# Dielectric confinement in a sphere: self-energy and cancellation

**Conventions for all problems.** A sphere of radius $R$ has the relative dielectric constant $\varepsilon_{\rm in}$. The medium around it has $\varepsilon_{\rm out}$. Both are isotropic, local and independent of frequency, with $\varepsilon_{\rm in}\ge\varepsilon_{\rm out}>0$, and the boundary is sharp. SI units are used, $e>0$ is the elementary charge, and

$$U=\frac{e^2}{4\pi\varepsilon_0R}$$

is the energy unit of the sphere. The electron has charge $-e$ and the hole $+e$.

## Problem 1. The potential of a charge inside the sphere

A point charge $q$ sits at $\mathbf r'$ with $r'<R$. Find the potential inside the sphere, split into the potential in an unbounded medium $\varepsilon_{\rm in}$ and the part induced by the boundary.

### Solution

Let $\gamma$ be the angle between $\mathbf r$ and $\mathbf r'$. For $r>r'$,

$$\frac{1}{|\mathbf r-\mathbf r'|}=\sum_{l=0}^{\infty}\frac{r'^l}{r^{l+1}}P_l(\cos\gamma).$$

The induced part solves the Laplace equation inside and is regular at the origin, so it contains the powers $r^l$. The potential outside vanishes at infinity, so it contains the powers $r^{-l-1}$. With unknown coefficients $A_l$ and $B_l$, the ansatz is

$$\Phi_{\rm in}=\frac{q}{4\pi\varepsilon_0\varepsilon_{\rm in}}\left[\frac{1}{|\mathbf r-\mathbf r'|}+\sum_l A_l\frac{r^l r'^l}{R^{2l+1}}P_l(\cos\gamma)\right],$$

$$\Phi_{\rm out}=\frac{q}{4\pi\varepsilon_0}\sum_l B_l\frac{r'^l}{r^{l+1}}P_l(\cos\gamma).$$

The Legendre polynomials are orthogonal, so the boundary conditions hold for each $l$ separately. Continuity of $\Phi$ at $r=R$ gives

$$1+A_l=\varepsilon_{\rm in}B_l .$$

Continuity of $\varepsilon\,\partial\Phi/\partial r$ gives

$$-(l+1)+lA_l=-(l+1)\,\varepsilon_{\rm out}B_l .$$

Inserting $B_l$ from the first condition into the second and solving for $A_l$ yields

$$\boxed{A_l=\frac{(l+1)(\varepsilon_{\rm in}-\varepsilon_{\rm out})}{l\,\varepsilon_{\rm in}+(l+1)\,\varepsilon_{\rm out}}},\qquad B_l=\frac{2l+1}{l\,\varepsilon_{\rm in}+(l+1)\,\varepsilon_{\rm out}} .$$

For $\varepsilon_{\rm in}=\varepsilon_{\rm out}$ all $A_l$ vanish. For $\varepsilon_{\rm in}>\varepsilon_{\rm out}$ all $A_l$ are positive, and the induced potential at the position of the charge has the sign of the charge.

## Problem 2. The self-energy of one carrier

Find the energy $\Sigma(r)$ of one carrier at distance $r$ from the centre in its own induced potential. Isolate the term $l=0$ and confirm it through the field energy.

### Solution

The energy of the charge in an unbounded medium $\varepsilon_{\rm in}$ belongs to the bulk band edge and is not counted again. What remains is the work done against the induced potential while the charge is built up. At the stage $\lambda q$, with $0\le\lambda\le1$, this potential is $\lambda\Phi_{\rm ind}$, so

$$\Sigma=\int_0^1 \lambda\Phi_{\rm ind}\,q\,d\lambda=\tfrac12\,q\,\Phi_{\rm ind}.$$

At the charge itself $r=r'$, $\gamma=0$ and $P_l(1)=1$. With $q^2=e^2$ for either carrier,

$$\boxed{\Sigma(r)=\frac{U}{2\varepsilon_{\rm in}}\sum_{l=0}^{\infty}A_l\left(\frac rR\right)^{2l}} .$$

For $l=0$, $A_0=(\varepsilon_{\rm in}-\varepsilon_{\rm out})/\varepsilon_{\rm out}$, and therefore

$$\Sigma_0=\frac U2\left(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\right).$$

This term does not depend on the position of the carrier.

**Confirmation.** For a charge at the centre, the terms with $l\ge1$ vanish. The displacement is $D=q/(4\pi r^2)$ everywhere, whatever the two dielectric constants are. Compared with an unbounded medium $\varepsilon_{\rm in}$, the energy density $D^2/(2\varepsilon_0\varepsilon)$ changes in the region $r>R$, which gives

$$\int_R^\infty\frac{D^2}{2\varepsilon_0}\left(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\right)4\pi r^2\,dr=\frac{e^2}{8\pi\varepsilon_0R}\left(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\right)=\Sigma_0 .$$

The term $l=0$ is thus the cost of placing the flux of a net charge in the outer medium.

## Problem 3. The average over the lowest confined state

The carrier occupies the lowest state of a sphere with an infinitely high wall,

$$\psi(r)=\frac{1}{\sqrt{2\pi R}}\,\frac{\sin(\pi r/R)}{r}.$$

Find the self-energy to first order, $\bar\Sigma=\langle\psi|\Sigma|\psi\rangle$.

### Solution

With $x=r/R$, the radial probability density is

$$4\pi r^2|\psi|^2R=2\sin^2(\pi x),\qquad 0\le x\le1 .$$

The term $l=0$ is constant and keeps its value $\Sigma_0$. Let $\delta\Sigma$ be the contribution of all terms with $l\ge1$:

$$\delta\Sigma=\frac{U}{\varepsilon_{\rm in}}\sum_{l=1}^{\infty}A_l\int_0^1x^{2l}\sin^2(\pi x)\,dx .$$

The coefficients become simpler with

$$\beta=\frac{\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}},\qquad A_l=\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}}\;\frac{l+1}{l+\beta} .$$

Hence

$$\boxed{\bar\Sigma=\frac U2\left(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\right)+C(\beta)\,\frac{U}{\varepsilon_{\rm in}}\,\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}}}$$

with the pure number

$$C(\beta)=\sum_{l=1}^{\infty}\frac{l+1}{l+\beta}\int_0^1x^{2l}\sin^2(\pi x)\,dx .$$

To sum the series, write

$$\frac{l+1}{l+\beta}=1+\frac{1-\beta}{l+\beta},\qquad \frac1{l+\beta}=\int_0^1t^{\,l+\beta-1}\,dt .$$

All terms are non-negative, so sums and integrals may be exchanged. The geometric series then give

$$C(\beta)=g(1)+(1-\beta)\int_0^1t^{\beta}g(t)\,dt,\qquad g(t)=\int_0^1\frac{x^2\sin^2(\pi x)}{1-t\,x^2}\,dx .$$

The result is finite. At $x=1$ the density vanishes quadratically, while the denominator of $g(1)$ vanishes linearly.

Each term of the series for $C$ decreases as $\beta$ grows. The limit $\varepsilon_{\rm in}/\varepsilon_{\rm out}\to\infty$ corresponds to $\beta\to0$, and equal dielectric constants correspond to $\beta=\frac12$. The two ends of the range are

$$C(0)=0.467,\qquad C(\tfrac12)=0.345.$$

The coefficient therefore depends on the dielectric contrast and lies between these two values.

## Problem 4. The direct electron–hole attraction

Electron and hole both occupy the state of Problem 3, and their wave function is the product of the two. Find the mean direct attraction, that is, the part without the induced potential.

### Solution

The direct attraction is $-J\,U/\varepsilon_{\rm in}$ with $J=\langle R/|\mathbf r_e-\mathbf r_h|\rangle$. Both densities are spherical, so the average over the angles replaces $R/|\mathbf r_e-\mathbf r_h|$ by $1/\max(x_e,x_h)$. The regions $x_h<x_e$ and $x_h>x_e$ contribute equally:

$$J=2\int_0^1\frac{2\sin^2(\pi x)}{x}\left[\int_0^x2\sin^2(\pi y)\,dy\right]dx .$$

The inner integral is $x-\sin(2\pi x)/(2\pi)$. With $2\sin^2(\pi x)=1-\cos(2\pi x)$,

$$J=2\int_0^1\bigl[1-\cos(2\pi x)\bigr]\left[1-\frac{\sin(2\pi x)}{2\pi x}\right]dx .$$

The integral of $\cos(2\pi x)$ over the interval is zero. In the last product, $\sin(2\pi x)\cos(2\pi x)=\frac12\sin(4\pi x)$. With the sine integral ${\rm Si}(z)=\int_0^z(\sin s/s)\,ds$ the result is

$$\boxed{J=2-\frac{{\rm Si}(2\pi)}{\pi}+\frac{{\rm Si}(4\pi)}{2\pi}=1.786} .$$

## Problem 5. The cancellation in the optical gap

The **transport gap** $E_{\rm tr}$ is the energy needed to add an electron to one neutral sphere and to remove an electron from another, distant one. The **optical gap** $E_{\rm opt}$ is the energy needed to create an electron and a hole in the same sphere. Let $E_0$ be the bulk gap plus the two confinement energies. Electron–hole exchange is left out, and the wave functions are those of Problem 4. Find both gaps.

### Solution

**Transport gap.** The two carriers are in different spheres and do not interact. Each brings its self-energy:

$$\boxed{E_{\rm tr}=E_0+U\left(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\right)+2\,\delta\Sigma} .$$

**Polarisation energy of a pair.** In the same sphere, each carrier also feels the potential which the other induces. This interaction is the product of the hole charge and the potential induced by the electron. It carries no factor $\frac12$, since it counts the pair once. For fixed positions, the two self-energies and this interaction add up to

$$W=\frac{U}{2\varepsilon_{\rm in}}\sum_{l=0}^{\infty}A_l\left[x_e^{2l}+x_h^{2l}-2x_e^lx_h^lP_l(\cos\gamma)\right].$$

For $l=0$ the bracket is $1+1-2=0$. The monopole terms cancel at every pair of positions, before any average is taken. The reason is the one found in Problem 2: the term $l=0$ is the cost of a net flux outside, and a neutral pair has no net flux.

For $l\ge1$, $P_l\le1$ makes the bracket at least $(x_e^l-x_h^l)^2\ge0$. The remaining polarisation energy is therefore not negative when $\varepsilon_{\rm in}\ge\varepsilon_{\rm out}$.

**Average.** The densities are spherical, and the average of $P_l(\cos\gamma)$ over the angles is zero for $l\ge1$. The cross terms vanish, and the squares give $\langle W\rangle=2\,\delta\Sigma$. Together with the direct attraction,

$$\boxed{E_{\rm opt}=E_0-\frac{J\,U}{\varepsilon_{\rm in}}+2\,\delta\Sigma} .$$

**Binding energy.** The difference of the two gaps is

$$E_b=E_{\rm tr}-E_{\rm opt}=U\left[\frac1{\varepsilon_{\rm out}}+\frac{J-1}{\varepsilon_{\rm in}}\right].$$

The outer medium enters $E_b$ through the monopole term, and $\delta\Sigma$ drops out. A change of the outer medium thus moves the transport gap and the binding energy together, while the optical gap follows the change of $2\,\delta\Sigma$.

## Problem 6. A CdSe dot in vacuum and in glass

A CdSe dot has the radius $R=2$ nm. Compare its gaps in vacuum, $\varepsilon_{\rm out}=1$, and in a glass with the assumed dielectric constant $\varepsilon_{\rm out}=2.25$. The model lets the electrons of the media respond and keeps the ions fixed, so the high-frequency constant of CdSe serves in every term: $\varepsilon_{\rm in}=6.1$ at 300 K (compiled value, Rakita 2019). It is used as an isotropic constant.

### Solution

The energy unit is $U=0.720$ eV. The contrast parameter is $\beta=0.141$ in vacuum and $\beta=0.269$ in glass. The formulas of Problems 3 to 5 give:

| Quantity | Vacuum | Glass |
|---|---|---|
| $C(\beta)$ | 0.423 | 0.391 |
| monopole part of one self-energy, $\Sigma_0$ (meV) | 301 | 101 |
| remaining part of one self-energy, $\delta\Sigma$ (meV) | 35.9 | 21.3 |
| polarisation shift of the transport gap, $2\Sigma_0+2\,\delta\Sigma$ (meV) | 674 | 244 |
| polarisation shift of the optical gap, $2\,\delta\Sigma$ (meV) | 71.7 | 42.5 |
| direct attraction, $-JU/\varepsilon_{\rm in}$ (meV) | −211 | −211 |
| binding energy $E_b$ (meV) | 813 | 413 |

With an infinitely high wall, $E_0$ is the same in both media and drops out of the comparison. The direct attraction drops out as well. From vacuum to glass, the transport gap falls by

$$\Delta E_{\rm tr}=U\left(1-\frac1{\varepsilon_{\rm glass}}\right)+2\left(\delta\Sigma_{\rm vac}-\delta\Sigma_{\rm glass}\right)=429\ \text{meV},$$

and the optical gap falls by

$$\Delta E_{\rm opt}=2\left(\delta\Sigma_{\rm vac}-\delta\Sigma_{\rm glass}\right)=29.2\ \text{meV}.$$

The ratio is

$$\boxed{\frac{\Delta E_{\rm opt}}{\Delta E_{\rm tr}}=0.0680} .$$

In this model the optical gap moves by less than a tenth of the shift of the transport gap. Both shifts are proportional to $1/R$, so the ratio does not depend on the radius. The rest of the transport shift is the monopole term, which the binding energy takes up: $E_b$ falls by 400 meV from vacuum to glass.

The polarisation shift of the transport gap is compared with that of the optical gap in the plot, as a function of $\varepsilon_{\rm out}$ at fixed $R=2$ nm and $\varepsilon_{\rm in}=6.1$. Both shifts fall as $\varepsilon_{\rm out}$ grows and vanish at $\varepsilon_{\rm out}=\varepsilon_{\rm in}$, but the transport curve starts much higher in vacuum and falls far more steeply towards glass. The vertical distance between the curves is the monopole part $2\Sigma_0$, which cancels in the optical gap.

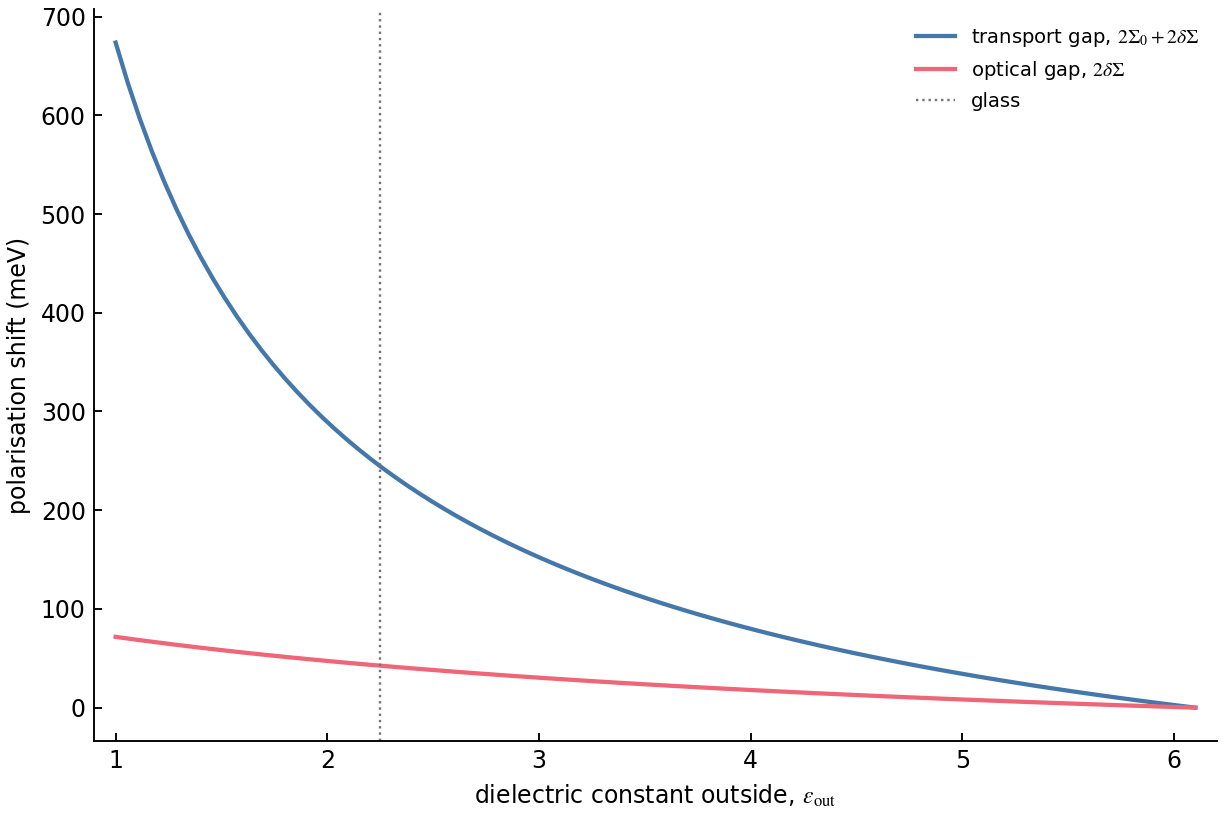

